# How a sweep through an avoided crossing makes its transition

## 1. The problem and its dimensionless groups

Take a model electron shared between two gate-defined dots in a silicon channel. A gate sweeps the energy difference of the dots at a constant rate $\alpha>0$, and tunnelling opens a gap $\Delta>0$:

$$H(t)=\tfrac12\begin{pmatrix}\alpha t&\Delta\\ \Delta&-\alpha t\end{pmatrix},\qquad E(t)=\sqrt{\Delta^2+\alpha^2t^2}.$$

Here $E$ is the gap between the instantaneous levels. The sweep runs from $t=-\infty$ to $+\infty$, starting in the lower level, without dephasing.

**Predict:** how many dimensionless groups can be built from $\Delta,\alpha,\hbar,t$?

Energy and time are the two independent dimensions, so there are two groups. Choose

$$s=\frac{\alpha t}{\Delta},\qquad N=\frac{|w_c|}{\hbar}=\frac{\pi\Delta^2}{4\hbar\alpha}.$$

The action $w(t)=\int_0^tE\,dt'$ explains the factor $\pi/4$. The gap vanishes at the complex times $\pm i\Delta/\alpha$, where $w=\pm i|w_c|$ and

$$|w_c|=\frac{\Delta^2}{\alpha}\int_0^1\sqrt{1-v^2}\,dv=\frac{\pi\Delta^2}{4\alpha}.$$

With $\varphi=w/\hbar$, the real-time integral is

$$\varphi=\frac{2N}{\pi}\left[s\sqrt{1+s^2}+\operatorname{arsinh}s\right].$$

## 2. A basis that follows the state

Let $\tan\theta=\Delta/(\alpha t)$ with $0<\theta<\pi$. The instantaneous states are $|+\rangle=(\cos\frac\theta2,\sin\frac\theta2)$ and $|-\rangle=(-\sin\frac\theta2,\cos\frac\theta2)$. Write the evolving state as proportional to $|-\rangle+r|+\rangle$. With primes for $d/d\varphi$ and $f=\theta'/2$, the Schrödinger equation gives

$$r'=f(1+r^2)-ir.$$

For large $N$ the coefficients vary slowly in $\varphi$. Solving by the number of derivatives gives $r\sim\sum_m r_m$, with

$$r_1=-if,\qquad r_{m+1}=ir_m'-if\sum_{j=1}^{m-1}r_jr_{m-j}.$$

Truncation after $n$ terms gives $r^{(n)}$ and the superadiabatic states

$$|-_n\rangle\propto|-\rangle+r^{(n)}|+\rangle,\qquad |+_n\rangle\propto|+\rangle-r^{(n)*}|-\rangle.$$

The transition amplitude, with its dynamical phase removed, is therefore

$$A_n=\frac{(r-r^{(n)})e^{i\varphi}}{\sqrt{(1+|r|^2)(1+|r^{(n)}|^2)}}.$$

**Predict:** does adding terms keep improving the basis?

It does not, because repeated differentiation produces factorials. Near $\varphi=iN$, $f\simeq i/[6(\varphi-iN)]$. Put $z=\varphi-iN$ and $r=U/V$, where $U'=-iU+fV$ and $V'=-fU$. The series $V=\sum v_mz^{-m}$ obeys

$$v_{m+1}=-i\,\frac{m^2-1/36}{m+1}\,v_m,\qquad u_m=-6im\,v_m.$$

Starting from $v_0=1$, this gives

$$v_m=(-i)^m\frac{\Gamma(m+\frac16)\Gamma(m-\frac16)}{\Gamma(\frac16)\Gamma(-\frac16)\,m!},\qquad u_m\simeq\frac{i}{2\pi}(-i)^m(m-1)!.$$

Division by $V$ changes late coefficients by relative order $1/m$. Less singular terms of $f$ also lose by a power of $m$. Adding the conjugate singularity gives, near $\varphi=0$,

$$r_m\simeq\frac{i(-i)^m(m-1)!}{2\pi}\left[\frac1{(\varphi-iN)^m}-\frac1{(\varphi+iN)^m}\right].$$

The size $(m-1)!/N^m$ is smallest near $m=N$. We truncate near this smallest term, taking $n+1$ as the integer nearest $N$.

## 3. The error function emerges

Subtract the truncated equation from the full one. To leading order, $D=(r-r^{(n)})e^{i\varphi}$ satisfies

$$D'=i\,r_{n+1}e^{i\varphi}.$$

**Predict:** which singularity cancels the rapid phase?

The one at $+iN$ does. With $n+1\simeq N$ and $y=\varphi/N$,

$$(1+iy)^{-N}e^{iNy}=\exp\left(-\frac{Ny^2}{2}+\frac{iNy^3}{3}+\cdots\right).$$

Stirling's formula turns the leading source into

$$D'\simeq-\frac{e^{-N}}{\sqrt{2\pi N}}e^{-\varphi^2/(2N)}.$$

Define $S=-e^NA_n$; the minus sign belongs to the chosen basis signs. Integration from the distant past gives

$$\boxed{S\simeq\tfrac12[1+\operatorname{erf}x],\qquad x=\frac{w}{\sqrt{2\hbar|w_c|}}=\frac{\varphi}{\sqrt{2N}}}$$

at fixed $x$ as $N\to\infty$. The Stokes line $\operatorname{Re}w=0$ meets real time at $w=0$, where half the final amplitude has appeared.

The constant $1/(2\pi)$ came from a simple zero of $E^2$. The same steps hold for other analytic real-symmetric two-level sweeps whose nearest singularities are one conjugate pair of such zeros, with $w$ measured from their Stokes line. This is the sense in which the history is universal.

## 4. Large $N$: the first correction

**Predict:** will the first correction scale as $1/N$ or $1/\sqrt N$?

The cubic phase is $2\sqrt2\,x^3/(3\sqrt N)$, so the answer is $1/\sqrt N$. Two more effects enter at that order: the integer mismatch $\mu=n+1-N$, and the rapidly oscillating source from $-iN$. Integrating all three gives

$$S=\frac{1+\operatorname{erf}x}{2}+\frac{ie^{-x^2}}{\sqrt{2\pi N}}\left[\mu-\frac23(1+x^2)+\frac{(-1)^{n+1}}2e^{2i\varphi}\right]+o(N^{-1/2}).$$

The correction vanishes long after the crossing. There the probability is $e^{-2N}$, in agreement with the Landau–Zener law.

The adiabatic basis behaves differently. At $t=0$ its amplitude has leading size $|r_1|=\pi/(8N)$, an algebraic hump rather than an exponential one. Since $Ne^{-N}\le1/e<\pi/8$, this leading hump exceeds $e^{-N}$ for every $N>0$. The superadiabatic basis subtracts it.

## 5. Small $N$: a fast sweep

**Predict:** where does the electron go when $N\to0$?

It stays in its original dot. First-order perturbation theory gives the probability of moving to the other dot:

$$\left|\frac{\Delta}{2\hbar}\int_{-\infty}^{\infty}e^{i\alpha t^2/(2\hbar)}dt\right|^2=\frac{\pi\Delta^2}{2\hbar\alpha}=2N.$$

Staying in the dot means changing adiabatic level, so the transition probability is $1-2N+O(N^2)$. This matches the expansion of $e^{-2N}$.

The final probability crosses one half at $N=\frac12\ln2=$ 0.347. The history has a separate requirement: its derivation used $N\gg1$. The rule $n+1\simeq N$ supplies a first superadiabatic term, $n=1$, near $N=2$.

## 6. Small and large times

Near the crossing,

$$x=\frac{2\sqrt{2N}}{\pi}s\left(1+\frac{s^2}{6}+\cdots\right),\qquad S\simeq\frac12+\frac{x}{\sqrt\pi}\left(1-\frac{x^2}{3}\right).$$

**Predict:** if the gap doubles at fixed sweep rate, does the rise take longer?

Set $x=1$ to define its half-width:

$$t_1=\sqrt{\frac{\pi\hbar}{2\alpha}}\left(1-\frac{\pi^2}{48N}+\cdots\right).$$

The gap cancels from the leading time. The bracket corrects the conversion from $x$ to $t$; the correction to $S$ itself is in section 4.

For $|s|\gg1$ the clock changes from linear to quadratic:

$$\varphi\simeq\operatorname{sgn}(s)\frac{2N}{\pi}\left[s^2+\ln(2|s|)+\frac12\right].$$

The early tail of the leading law is

$$S\simeq\frac{e^{-x^2}}{2\sqrt\pi|x|}\left(1-\frac1{2x^2}\right),\qquad x\to-\infty,$$

and $1-S$ has the same form for $x\to+\infty$. The limit $N\to\infty$ comes first. The cubic phase reaches one at

$$|x|_*=\left(\frac{9N}{8}\right)^{1/6},$$

so the tail formula requires $1\ll|x|\ll|x|_*$.

| Crossover | Condition |
|---|---|
| fast to slow sweep | $N\sim\frac12\ln2$ |
| centre to tail of the step | $\lvert x\rvert\sim1$ |
| linear to quadratic clock | $\lvert s\rvert\sim1$ |
| Gaussian source to cubic phase | $\lvert x\rvert\sim(9N/8)^{1/6}$ |
| step narrower than the crossing | $N\sim\pi^2/8$ |

The last line equates the leading $t_1$ with $\Delta/\alpha$.

## 7. Numbers for the double dot

Assume a gap of 0.02 meV, and sweep at a given rate of 0.07 meV/ns. The model then has:

| Quantity | Value |
|---|---|
| $N$ | 6.82 |
| truncation order $n$ | 6 |
| final amplitude $e^{-N}$ | 0.00109 |
| final probability $e^{-2N}$ | 1.20 × 10⁻⁶ |
| leading adiabatic hump $\pi/(8N)$ | 0.0576 |
| crossing time $\Delta/\alpha$ | 286 ps |
| leading half-width of the rise | 122 ps |
| half-width from $x(t)=1$ | 118 ps |
| $\lvert x\rvert_*$ | 1.40 |

**Predict:** what does doubling the gap do?

It multiplies $N$ by four and leaves the leading rise time unchanged. The final probability becomes 2.04 × 10⁻²⁴. Doubling the rate instead halves $N$, gives a probability of 0.00109, and shortens the leading half-width by $\sqrt2$.

## 8. Check the history against the solved model

Let $(a,b)$ be the dot amplitudes. For the linear sweep,

$$b=D_\nu(z),\qquad a=sb-ie^{i\pi/4}\sqrt{\frac{\pi}{N}}\,D_\nu'(z),$$

where $\nu=-1-iN/\pi$, $z=-e^{i\pi/4}\sqrt{\alpha/\hbar}\,t$, and $D_\nu$ is the parabolic cylinder function that decays in the distant past. A common normalisation cancels from

$$r=\frac{a\cos(\theta/2)+b\sin(\theta/2)}{-a\sin(\theta/2)+b\cos(\theta/2)}.$$

For the subtraction, write $r_m=[\pi/(4N)]^mP_m(s)(1+s^2)^{-3m/2}$. Then $P_1=i/2$ and

$$P_{m+1}=i\left[(1+s^2)\frac{dP_m}{ds}-3msP_m+\frac12\sum_{j=1}^{m-1}P_jP_{m-j}\right].$$

**Predict:** which part of $S$ stays at one half at $t=0$ through order $1/\sqrt N$?

The real part, since the first correction there is imaginary. Gamma-function identities give $|a/b|^2=\coth(N/2)$ at $t=0$, and hence

$$\frac{\operatorname{Re}r}{1+|r|^2}=-\frac12e^{-N}.$$

This identity holds for every $N>0$. At $t=0$ the recursion makes $r^{(n)}$ imaginary, so

$$\operatorname{Re}S=\frac12\sqrt{\frac{1+|r|^2}{1+|r^{(n)}|^2}}.$$

This tends to one half as $N\to\infty$, where $r$ and $r^{(n)}$ both vanish.

The plot below shows $|S|$ against $s$ for the double dot of section 7, with $N=$ 6.82 and $n=$ 6 held fixed. Between $s=-$0.3 and $s=$ 0.3 the solved model rises less than the leading error function, and at both of these times the first correction accounts for most of the difference.

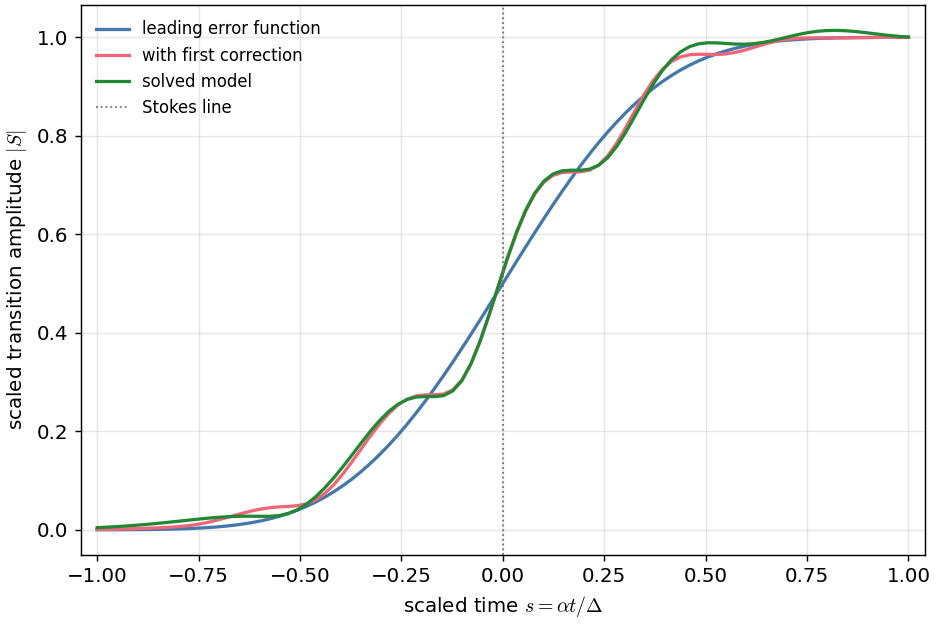

| $s$ | leading $S$ | $\lvert S\rvert$ with first correction | $\lvert S\rvert$ from the solved model |
|---|---|---|---|
| −0.3 | 0.156 | 0.219 | 0.225 |
| 0 | 1/2 | 0.522 | 0.523 |
| 0.3 | 0.844 | 0.812 | 0.803 |

At all three times the corrected and solved complex values of $S$ differ by less than 0.08. The exponential $e^{-N}$ sets the height of the step, $\sqrt{\hbar/\alpha}$ sets its duration, and $1/\sqrt N$ sets the first departure from its error-function shape.